\textbf{Student:} A phase-change film much thinner than the wavelength is switched, and its reflectance at normal incidence is said to change by
\begin{equation}
\Delta R=\frac{8\pi d\,(s-1)}{L\,(s+1)^3}\,\Delta b .
\label{claim}
\end{equation}
Here $d$ is the thickness, $L$ the vacuum wavelength, $s$ the substrate index, and $\varepsilon=a+ib$ the relative permittivity of the film. Why does $\Delta a$ not appear?

\textbf{Lecturer:} Equation (\ref{claim}) is the term of first order in $d$, and the derivation will show where $a$ enters. These are the premises.

\begin{itemize}
\item Light arrives at normal incidence from air, taken to have index 1.
\item The film is uniform, isotropic and nonmagnetic, with flat faces at $z=0$ and $z=d$.
\item The substrate fills $z>d$, is nonmagnetic, and has a real index $s>1$. No wave returns from its far side.
\item Fields vary as $e^{-i\omega t}$, so $b>0$ means absorption.
\item Switching changes $\varepsilon$ and leaves $d$ unchanged. The symbol $\Delta$ means the value after switching minus the value before.
\item The expansion parameter is $q=kd$ with $k=\omega/c=2\pi/L$, and $q\to0$ at fixed $\varepsilon$ and $s$.
\end{itemize}

\textbf{Student:} Could we start from Maxwell's equations? I don't want the thin-film limit hidden in a quoted formula.

\textbf{Lecturer:} Let the electric field be $E(z)$ along $x$ and the magnetic field $H(z)$ along $y$. Define $h=Z_0H$ with $Z_0=\sqrt{\mu_0/\epsilon_0}$, so that both fields have the same unit. Faraday's law gives $E'=i\omega\mu_0H$, and Amp\`ere's law gives $-H'=-i\omega\epsilon_0\varepsilon E$. Since $\omega\mu_0=kZ_0$ and $\omega\epsilon_0Z_0=k$, these become
\begin{equation}
E'=ikh,\qquad h'=ik\varepsilon E .
\label{maxwell}
\end{equation}
With unit incident amplitude, the fields in air are
\begin{equation}
E=e^{ikz}+r\,e^{-ikz},\qquad h=e^{ikz}-r\,e^{-ikz}.
\end{equation}
In the substrate there is one outgoing wave, $E=t\,e^{iks(z-d)}$, and (\ref{maxwell}) with permittivity $s^2$ gives $h=sE$. The tangential fields $E$ and $h$ are continuous at both faces. The film solution therefore has to take the values $E(d)=t$ and $h(d)=st$.

Write $n^2=\varepsilon$. The solution of (\ref{maxwell}) with those values is
\begin{equation}
E(z)=t\left[\cos nk(z-d)+\frac{is}{n}\sin nk(z-d)\right],
\end{equation}
\begin{equation}
h(z)=t\left[s\cos nk(z-d)+in\sin nk(z-d)\right].
\end{equation}
Differentiating the first expression and dividing by $ik$ gives the second. Differentiating the second gives $ik\varepsilon E$.

\textbf{Student:} Then the front face fixes $r$?

\textbf{Lecturer:} Yes. At $z=0$ continuity requires $1+r=E(0)$ and $1-r=h(0)$. Adding and subtracting these conditions gives
\begin{equation}
r=\frac{E(0)-h(0)}{E(0)+h(0)} .
\end{equation}
The common factor $t$ cancels. For small $q$ the factor $\cos nq$ is nonzero, so divide numerator and denominator by it and define $\tau=\tan(nq)/n$. The result is
\begin{equation}
r=\frac{1-s+i\tau(\varepsilon-s)}{1+s-i\tau(\varepsilon+s)} .
\label{full}
\end{equation}
No thin-film approximation has been made in (\ref{full}).

\textbf{Student:} Where does the thin-film limit enter?

\textbf{Lecturer:} Through $\tau$. The tangent series gives
\begin{equation}
\tau=q+\frac{\varepsilon q^3}{3}+O(q^5),
\end{equation}
so replacing $\tau$ by $q$ leaves $r$ correct through second order. For the first-order result, expand the reciprocal of the denominator:
\begin{equation}
\frac{1}{1+s-iq(\varepsilon+s)}=\frac{1}{1+s}+\frac{iq(\varepsilon+s)}{(1+s)^2}+O(q^2).
\end{equation}
Multiplying by the numerator and collecting terms linear in $q$ gives
\begin{equation}
r=\frac{1-s}{1+s}+iq\,\frac{(\varepsilon-s)(1+s)+(1-s)(\varepsilon+s)}{(1+s)^2}+O(q^2).
\end{equation}
In the second numerator the terms $\pm s\varepsilon$ and $\pm s$ cancel, which leaves $2\varepsilon-2s^2$. Thus
\begin{equation}
r=r_0+\frac{2iq(\varepsilon-s^2)}{(1+s)^2}+O(q^2),\qquad r_0=-\frac{s-1}{s+1}.
\label{amplitude}
\end{equation}

\textbf{Student:} But $a$ is still there. The amplitude does respond to it.

\textbf{Lecturer:} It does, in quadrature. The bare-substrate amplitude $r_0$ is real, while $a-s^2$ contributes an imaginary term to (\ref{amplitude}). For a real number plus a small complex correction $r_1$,
\begin{equation}
|r_0+r_1|^2=r_0^2+2r_0\,\mathrm{Re}\,r_1+|r_1|^2 .
\end{equation}
The imaginary part of $r_1$ enters through the last term, which is of second order. The real part of $i(\varepsilon-s^2)$ is $-b$. Therefore
\begin{equation}
R=r_0^2+2\left(-\frac{s-1}{s+1}\right)\left(-\frac{2qb}{(s+1)^2}\right)+O(q^2),
\end{equation}
which is
\begin{equation}
R=\left(\frac{s-1}{s+1}\right)^2+\frac{4q(s-1)b}{(s+1)^3}+O(q^2).
\label{first}
\end{equation}
Subtract the values before and after switching. The bare-substrate term cancels, and $q=2\pi d/L$ gives (\ref{claim}).

\textbf{Student:} The sign bothers me. If switching makes the film absorb more, why should it reflect more?

\textbf{Lecturer:} An energy balance gives the same sign by a separate route. Define the normalised flux $P=\mathrm{Re}(E^*h)$, which equals 1 for the incident wave alone. From (\ref{maxwell}),
\begin{equation}
P'=\mathrm{Re}\left(-ik|h|^2+ik\varepsilon|E|^2\right)=-kb|E|^2 .
\end{equation}
At the front face $P=1-R$, and at the back face $P=s|t|^2$. Integrating across the film gives
\begin{equation}
1-R-s|t|^2=kb\int_0^d|E|^2\,dz .
\label{balance}
\end{equation}
The right side already carries one factor $d$. To first order, the field inside it can therefore be replaced by the field at a bare substrate surface, where $|E|^2=4/(s+1)^2$. The absorbed fraction is
\begin{equation}
A=\frac{4qb}{(s+1)^2}+O(q^2).
\end{equation}

\textbf{Student:} And the transmitted part?

\textbf{Lecturer:} Adding the two front-face conditions gives $2=E(0)+h(0)$. Hence
\begin{equation}
t=\frac{2}{\cos(nq)\,[\,1+s-i\tau(\varepsilon+s)\,]} .
\end{equation}
The cosine differs from 1 at second order. The squared modulus of the bracket is $(1+s)^2+2(1+s)qb+O(q^2)$, so the transmitted fraction is
\begin{equation}
s|t|^2=\frac{4s}{(s+1)^2}-\frac{8sqb}{(s+1)^3}+O(q^2).
\end{equation}
The loss of transmission is $8sqb/(s+1)^3$, while the absorbed fraction is $4(s+1)qb/(s+1)^3$. Their difference is $4(s-1)qb/(s+1)^3$, which is positive for $s>1$ and $b>0$. By (\ref{balance}) this difference appears as additional reflection, in agreement with (\ref{first}).

\textbf{Student:} I still object to the words ``much thinner than the wavelength''. A large $a$ could make the second-order term matter even when $d/L$ is tiny.

\textbf{Lecturer:} Then we need that term. Put $\tau=q$ in (\ref{full}), which is sufficient through second order. The squared moduli of numerator and denominator are
\begin{equation}
N=(s-1+qb)^2+q^2(a-s)^2,
\end{equation}
\begin{equation}
D=(s+1+qb)^2+q^2(a+s)^2 .
\end{equation}
Their difference is $D-N=4(s+qb+asq^2)$, so
\begin{equation}
1-R=\frac{4(s+qb+asq^2)}{(s+1+qb)^2+q^2(a+s)^2}+O(q^3).
\end{equation}
With $S=s+1$, the reciprocal of the denominator is
\begin{equation}
\frac{1}{D}=\frac{1}{S^2}\left[1-\frac{2qb}{S}+\frac{q^2\left(3b^2-(a+s)^2\right)}{S^2}\right]+O(q^3).
\end{equation}
Multiply out and collect the terms in $q^2$. The second-order part of $R$ is
\begin{equation}
R_2=\frac{4q^2}{S^4}\left[s(a+s)^2-asS^2+(2S-3s)b^2\right].
\end{equation}
The first two terms in the bracket combine to $s[a^2-a(1+s^2)+s^2]=s(a-1)(a-s^2)$, and $2S-3s=2-s$. Hence
\begin{equation}
R_2=\frac{4q^2}{(s+1)^4}\,g,\qquad g=s(a-1)(a-s^2)+(2-s)b^2 .
\label{second}
\end{equation}

\textbf{Student:} So $a$ enters here, and it enters quadratically.

\textbf{Lecturer:} Yes. Dividing the second-order contrast by the first-order contrast gives, for $\Delta b\neq0$,
\begin{equation}
\frac{\Delta R_2}{\Delta R_1}=\frac{q\,\Delta g}{(s^2-1)\,\Delta b}.
\end{equation}
The two terms have equal magnitude at the thickness
\begin{equation}
d_*=\frac{L\,(s^2-1)\,|\Delta b|}{2\pi\,|\Delta g|},
\label{crossover}
\end{equation}
provided $\Delta g\neq0$. For the second-order term to be small beside the first, $d$ must be far below $d_*$. This condition contains the permittivities, which a comparison of $d$ with $L$ leaves out.

\textbf{Student:} Let's test it on 5 nm of GeSb$_2$Te$_4$ on silica at 1550 nm.

\textbf{Lecturer:} We use a model of that stack. The substrate has an assumed index $s=1.45$. The film has an assumed permittivity $16+0.5i$ in the amorphous state and an assumed permittivity $40+12i$ in the crystalline state. The results belong to this model. For crystallisation, $\Delta b=11.5$, and (\ref{claim}) gives
\begin{equation}
\Delta R_1=\frac{8\pi\times 5\times(1.45-1)\times 11.5}{1550\times(1.45+1)^3}=0.0285.
\end{equation}
The first-order contrast is thus 2.85 percentage points of the incident power.

\textbf{Student:} And does the film pass your thickness condition?

\textbf{Lecturer:} It does not. Equation (\ref{crossover}) gives $d_*=1.63$ nm, which is below the film thickness, although $d/L$ is 0.00323. The second-order term from (\ref{second}) contributes 8.76 percentage points, more than the first-order term.

So we return to (\ref{full}) and keep the tangent. The model reflectance is 4.84\,\% in the amorphous state and 13.8\,\% in the crystalline state. The full contrast is 8.95 percentage points, which is 3.14 times the first-order value.

\textbf{Student:} Then what does (\ref{claim}) tell me about this film?

\textbf{Lecturer:} It gives the initial slope of contrast against thickness, 0.571 percentage points per nanometre in this model. At 5 nm the contrast has to be computed from (\ref{full}), because the change of $a$ contributes through the higher orders.

How does the contrast depart from its initial slope as the film thickens? The plot shows the full contrast against $d$ with its first-order and second-order approximations, at $L=1550$ nm and $s=1.45$, for switching from $\varepsilon=16+0.5i$ to $\varepsilon=40+12i$. The full curve starts along the first-order line and then rises above it, while the sum through second order, which is twice the first-order value at $d_*$, overshoots the full result at 5 nm.

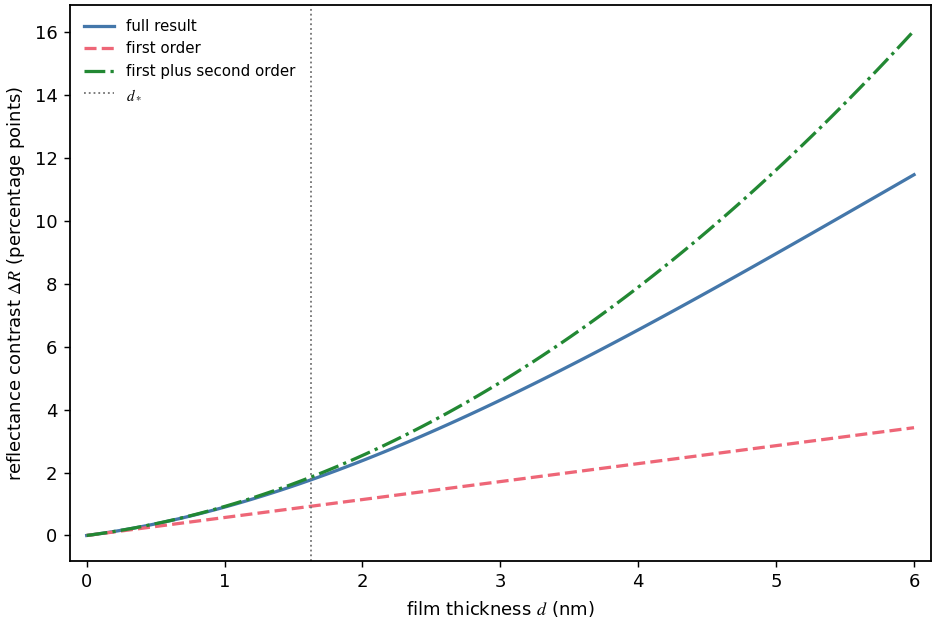

